# Capture time of a defect with an intermediate state under a square-wave gate signal

A defect in the gate oxide of a small transistor captures a charge in two steps, $1\to M\to 2$. State 1 is the initial state, $M$ is an intermediate state and 2 is the captured state. This appendix derives the mean capture time under a square-wave gate signal of frequency $f$ and duty factor $D$. If $M$ returns completely to 1 in each low phase, the capture time at high frequency is

$$\tau\simeq\frac{2f}{a\,c\,D^{2}},$$

where $a$ and $c$ are the rates of the two steps. A trap without the intermediate state has a capture time that tends to a constant at high frequency.

## 1. Premises and conventions

One period lasts $T=1/f$. It consists of a high phase of length $h=D/f$ followed by a low phase of length $\ell=(1-D)/f$, with $0<D<1$. The transitions are memoryless, with rates that are constant within each phase.

1. In the high phase, $1\to M$ has the rate $a>0$ and $M\to2$ has the rate $c>0$. The step $M\to1$ is absent.
2. In the low phase, $1\to M$ and $M\to2$ are absent. A defect found in $M$ at the start of the low phase is back in 1 at its end.
3. State 2 does not emit in either phase.

The clock starts at the beginning of a high phase with the defect in state 1. The effective capture time $\tau$ is the mean elapsed time, low phases included, until the defect first enters state 2. Section 6 replaces the complete return of premise 2 by a finite return rate.

## 2. Capture within one high phase

Let $t$ be the time since the start of a high phase that begins in state 1. The occupation probabilities obey

$$\dot P_1=-aP_1,\qquad \dot P_M=aP_1-cP_M,\qquad \dot P_2=cP_M,$$

with $P_1(0)=1$ and $P_M(0)=P_2(0)=0$. The first equation gives $P_1=e^{-at}$. Multiplying the second by $e^{ct}$ gives

$$\frac{d}{dt}\left(e^{ct}P_M\right)=a\,e^{(c-a)t}.$$

Integration from 0 to $t$ yields, for $a\neq c$,

$$P_M(t)=\frac{a}{c-a}\left(e^{-at}-e^{-ct}\right).$$

The probability that the defect is still uncaptured is $S=P_1+P_M$, hence

$$S(t)=\frac{c\,e^{-at}-a\,e^{-ct}}{c-a}.$$

For $a=c$ the right-hand side of the integrated equation is $at$, so that

$$P_M(t)=at\,e^{-at},\qquad S(t)=(1+at)\,e^{-at}.$$

The capture probability per high phase is $p=1-S(h)$.

The dependence of $p$ on a short phase follows from an equivalent form. Let $u$ be the waiting time in state 1 and $v$ the waiting time in $M$. They are independent and exponentially distributed, and capture within the phase requires $u+v\le h$:

$$p=\int_0^h du\int_0^{h-u}dv\;a\,c\,e^{-au-cv}.$$

This form holds for equal and unequal rates. Over the triangle of integration, $au+cv$ lies between 0 and $(a+c)h$. The area of the triangle is $h^2/2$. Therefore

$$\frac{a c h^2}{2}\,e^{-(a+c)h}\;\le\;p\;\le\;\frac{a c h^2}{2}.$$

The next term comes from $e^{-au-cv}=1-au-cv+\dots$. The integrals of $u$ and of $v$ over the triangle are both $h^3/6$, so

$$p=\frac{ach^2}{2}\left[1-\frac{(a+c)h}{3}+O(h^2)\right].$$

The leading term is quadratic in $h$ because both steps must take place within the same high phase.

## 3. Sequence of periods

By premise 2, a defect that is uncaptured at the end of a high phase starts the next high phase in state 1. Each period therefore repeats the same trial with success probability $p$, independently of the preceding periods. The number $N$ of the period in which capture occurs is geometrically distributed:

$$\Pr(N=n)=(1-p)^{n-1}p,\qquad \langle N\rangle=\frac1p .$$

Since $p>0$, the mean is finite, and so is $\tau\le T\langle N\rangle$.

To find $\tau$ itself, define the mean time spent uncaptured within one high phase,

$$A=\int_0^h S(t)\,dt .$$

The first high phase contributes $A$ to the mean elapsed time. With probability $1-p$ the defect is uncaptured at its end. Then a low phase of length $\ell$ follows, after which the situation is the initial one. Hence

$$\tau=A+(1-p)(\ell+\tau),\qquad\text{so}\qquad \tau=\frac{A+(1-p)\,\ell}{p}.$$

Integrating $S$ gives, for unequal rates,

$$A=\frac{1}{c-a}\left[\frac{c}{a}\left(1-e^{-ah}\right)-\frac{a}{c}\left(1-e^{-ch}\right)\right],$$

and, for equal rates,

$$A=\frac{2-(2+ah)\,e^{-ah}}{a}.$$

With these expressions $\tau$ is known at every frequency under the stated premises.

For $f\to0$ at fixed $D$, both $h$ and $\ell$ grow as $1/f$. The probability $1-p=S(h)$ decays exponentially in $h$, so $(1-p)\ell\to0$ and $p\to1$. The remaining term is

$$\tau\to A(h\to\infty)=\frac{1}{c-a}\left(\frac ca-\frac ac\right)=\frac1a+\frac1c .$$

The equal-rate expression gives $2/a$, in agreement with this sum. The low-frequency limit is thus the sum of the two mean waiting times.

## 4. High-frequency limit

Capture takes place during period $N$, after $N-1$ complete periods and before the end of the $N$th. Averaging over $N$ gives

$$T\left(\frac1p-1\right)<\tau<\frac Tp .$$

Insert the upper bound on $p$ on the left and the lower bound on the right. With $T=1/f$ and $h=D/f$,

$$\frac{2T}{ach^2}=\frac{2f}{acD^2},$$

and therefore

$$\frac{2f}{acD^2}-\frac1f\;<\;\tau\;<\;\frac{2f}{acD^2}\,e^{(a+c)D/f}.$$

Division by $2f/(acD^2)$ turns both bounds into quantities that tend to 1 as $f\to\infty$. This proves

$$\boxed{\;\tau\simeq\frac{2f}{a\,c\,D^2}\qquad (f\to\infty,\ \text{complete return in each low phase})\;}$$

in the sense that the ratio of the two sides tends to 1.

The first correction follows from the expansion of $p$:

$$\frac Tp=\frac{2f}{acD^2}\left[1+\frac{(a+c)D}{3f}+O(f^{-2})\right].$$

Since $\tau$ differs from $T/p$ by less than $T=1/f$,

$$\tau=\frac{2f}{acD^2}+\frac{2(a+c)}{3acD}+O(f^{-1}).$$

The linear growth has a direct reading. The capture probability per period falls as $1/f^2$, while the number of periods per unit time rises as $f$. The capture rate, which is their product, falls as $1/f$.

## 5. Comparison with a two-state trap

Let a two-state trap capture in one step with the rate $k$ in the high phase. It neither captures in the low phase nor emits in either phase. Now $S(t)=e^{-kt}$, and

$$p=1-e^{-kh},\qquad A=\frac{1-e^{-kh}}{k}.$$

The recursion of Section 3 applies unchanged, because an uncaptured trap is in its initial state at the start of each high phase. It gives

$$\tau_{2}=\frac1k+\frac{\ell}{e^{kh}-1}.$$

For $f\to\infty$, $e^{kh}-1\simeq kh$ and $\ell/h=(1-D)/D$. Thus

$$\tau_{2}\to\frac1k+\frac{1-D}{kD}=\frac{1}{kD},$$

which does not depend on frequency. Since $e^{kh}-1>kh$, $\tau_2$ lies between $1/k$ and $1/(kD)$ at every frequency.

The contrast is sharper if one counts the accumulated high time $\theta$, the part of the elapsed time spent in high phases before capture. Its mean obeys $\theta=A+(1-p)\theta$, so $\theta=A/p$. For the two-state trap,

$$\theta_{2}=\frac1k$$

at every frequency. For the defect with the intermediate state, $S$ decreases from 1 to $1-p$ during the high phase, so $(1-p)h\le A\le h$. As $p\to0$ this gives

$$\theta\simeq\frac hp\simeq\frac{2}{ach}=\frac{2f}{acD}.$$

The frequency dependence thus survives when the low phases are removed from the time count. It originates in the loss of progress from $M$ to 1, for which the two-state trap has no counterpart.

## 6. Condition on the return from the intermediate state

Let the return $M\to1$ in the low phase have a finite rate $r$. The other premises remain. A defect in $M$ at the start of a low phase is still there at its end with probability

$$q=e^{-r\ell}.$$

A high phase can now begin in 1 or in $M$. Let $N_1$ and $N_M$ be the mean numbers of periods needed for capture from these two starts, the period of capture included. Write $m=P_M(h)$ and $s=e^{-ch}$. From state 1, the high phase ends in 1 with probability $1-p-m$, in $M$ with probability $m$ and in 2 with probability $p$. From $M$, it ends in $M$ with probability $s$ and in 2 with probability $1-s$. Hence

$$N_1=1+(1-p-m)N_1+m\left[qN_M+(1-q)N_1\right],$$

$$N_M=1+s\left[qN_M+(1-q)N_1\right].$$

Set $\Delta=N_1-N_M$, so that both brackets equal $N_1-q\Delta$. The equations become

$$pN_1=1-qm\Delta,\qquad (1-sq)\Delta=(1-s)N_1-1 .$$

Eliminating $\Delta$ gives

$$N_1=\frac{1-sq+qm}{p(1-sq)+qm(1-s)} .$$

For $q=0$ this reduces to $N_1=1/p$.

**Short high phase at fixed $r\ell$.** Let $ah$ and $ch$ tend to zero at a fixed ratio $c/a$ and fixed $q<1$. Then $p\simeq ach^2/2$, $m\simeq ah$ and $1-s\simeq ch$. The numerator tends to $1-q$. The denominator is, to leading order,

$$\frac{ach^2}{2}(1-q)+q\,ach^2=\frac{ach^2}{2}(1+q).$$

The elapsed time differs from $TN_1$ by at most one period, and $N_1\to\infty$. Therefore

$$\tau\simeq\frac{2f}{acD^2}\,\frac{1-q}{1+q}=\frac{2f}{acD^2}\tanh\!\left[\frac{r(1-D)}{2f}\right].$$

The hyperbolic tangent tends to 1 for $r(1-D)/f\to\infty$, and the result of Section 4 is recovered. Its relative shortfall from 1 is $2q/(1+q)$.

**High frequency at fixed $r$.** For $f\to\infty$ with $a$, $c$ and $r$ fixed, $q\to1$. The numerator of $N_1$ is then $r\ell+ch+ah$ to leading order. In the denominator, the term $p(1-sq)$ is of third order in $T$ and $qm(1-s)\simeq ach^2$ is of second order. Multiplication by $T$ gives

$$\tau\to\frac{r(1-D)+(a+c)D}{acD^2},$$

which is independent of frequency. The linear law therefore belongs to the range

$$(a+c)D\ll f\ll r(1-D).$$

The left condition makes the high phase short for the forward steps. The right condition makes the low phase long for the return.

## 7. Numerical illustration

Consider a model defect with $a=c=$ 10000 s$^{-1}$ and a gate signal with $D=$ 0.5. The return rate in the low phase is assumed to be $r=$ 10⁷ s$^{-1}$. At $f=$ 100000 Hz the high phase lasts 5 µs, and $ah=$ 0.0500. Because the rates are equal, the capture probability per high phase is

$$p=1-(1+ah)\,e^{-ah}.$$

Its value is 0.00121, so capture takes 827 periods on average. The boxed formula gives $\tau=$ 8 ms. The full expression of Section 3 gives 8.26 ms, which is larger by 3.3 %.

For comparison, a two-state trap is assigned the rate $k=ac/(a+c)=$ 5000 s$^{-1}$. It then has the same mean capture time as the defect under a constant high gate voltage, $1/k=1/a+1/c=$ 0.200 ms. The table lists the capture times at two frequencies. The last two columns use the full expressions of Sections 3 and 5.

| $f$ (Hz) | $2f/(acD^2)$ (ms) | $\tau$, with intermediate state (ms) | $\tau_2$, two-state trap (ms) |
|---|---|---|---|
| 100000 | 8 | 8.26 | 0.398 |
| 200000 | 16 | 16.3 | 0.399 |

Doubling the frequency multiplies the capture time by 1.97 for the defect with the intermediate state and by 1.003 for the two-state trap.

The two capture times nearly coincide at low frequency and separate as $f$ rises: $\tau$ approaches the straight line $2f/(acD^2)$, while $\tau_2$ levels off at $1/(kD)=$ 0.400 ms. The curves show the full expressions of Sections 3 and 5 together with the boxed formula, for complete return in each low phase and with $a=c=$ 10000 s$^{-1}$, $k=$ 5000 s$^{-1}$ and $D=$ 0.5 held fixed.

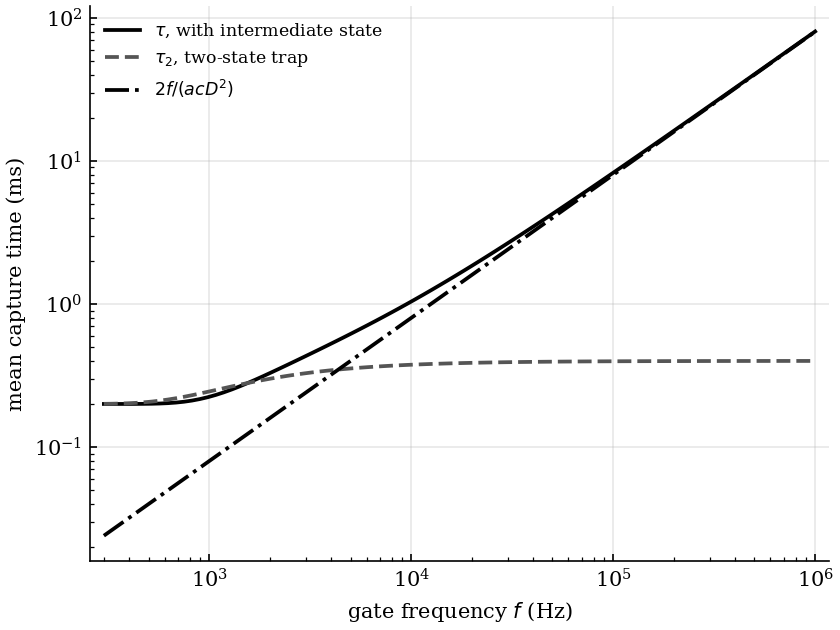

The table assumes complete return. At the higher frequency, the assumed return rate leaves the defect in $M$ at the end of a low phase with probability $q=$ 1.39 × 10⁻¹¹. The corresponding relative reduction of the leading-order capture time, $2q/(1+q)$, is 2.78 × 10⁻¹¹. For these parameters the model defect thus has a capture time of 8.26 ms at 100000 Hz.